Don't try to decide at 2 MeV and 0.50 nm: there, 5 eV of assumed damping and a stiffer 19 eV oscillator (Cd 4d electrons counted as fully free) predict nearly the same gain. Change one setting and compare ratios. These are model curves for a proton passing one electron in CdTe, so I'd plan a more detailed calculation in which the distance can be held fixed.

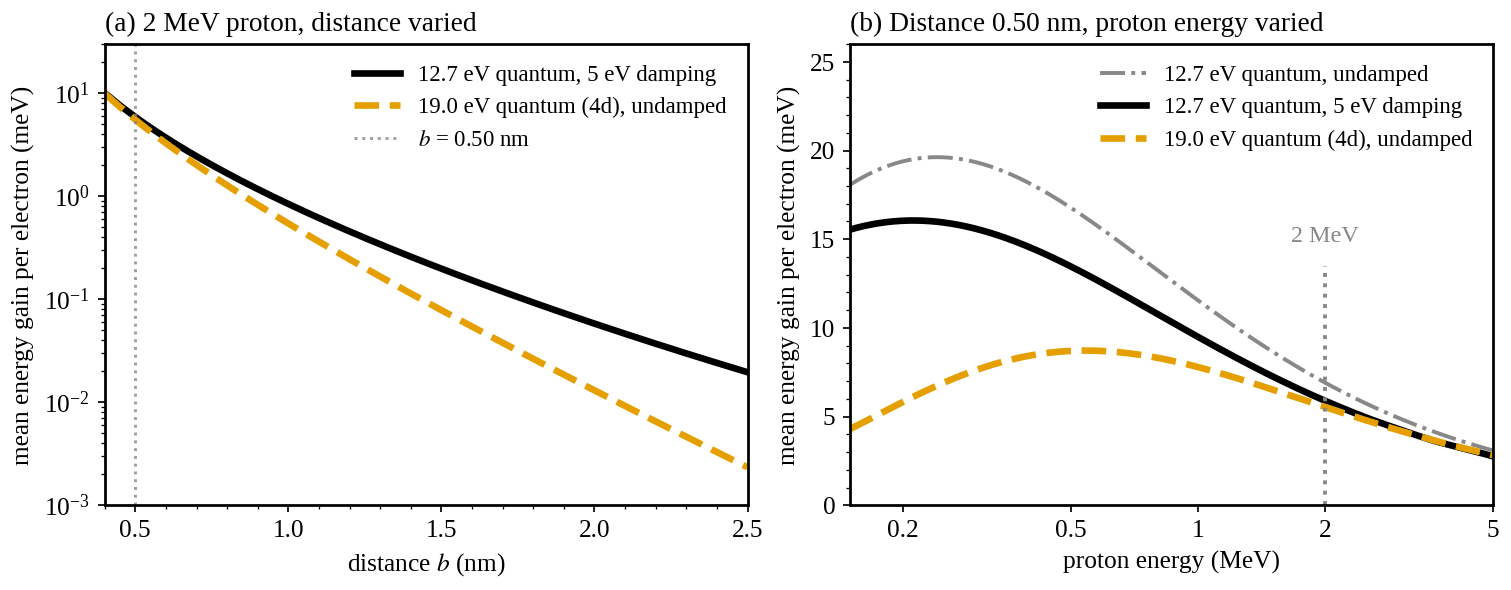

Panel (a) offers one route. At 2.0 nm the curves differ more than fourfold, but the black one has lost about a factor of 100 since the dotted line. Small numerical errors could swamp that.

I'd use panel (b): run 0.2 and 2 MeV, both at 0.50 nm, and compute

$$R=\frac{\text{gain at 0.2 MeV}}{\text{gain at 2 MeV}}.$$

Black gives $R\approx16/6\approx2.7$. Read the same two points on orange, and you have the rival prediction. Even a 20% error in $R$ wouldn't blur the choice.

It works because a slower proton pushes for longer. The stiffer oscillator follows that push more closely and keeps less energy afterwards.

Now form $R$ for the grey curve. It nearly matches black, so $R$ identifies the oscillator frequency, not the damping. If the low frequency wins, use the absolute gain at 0.2 MeV to separate grey from black.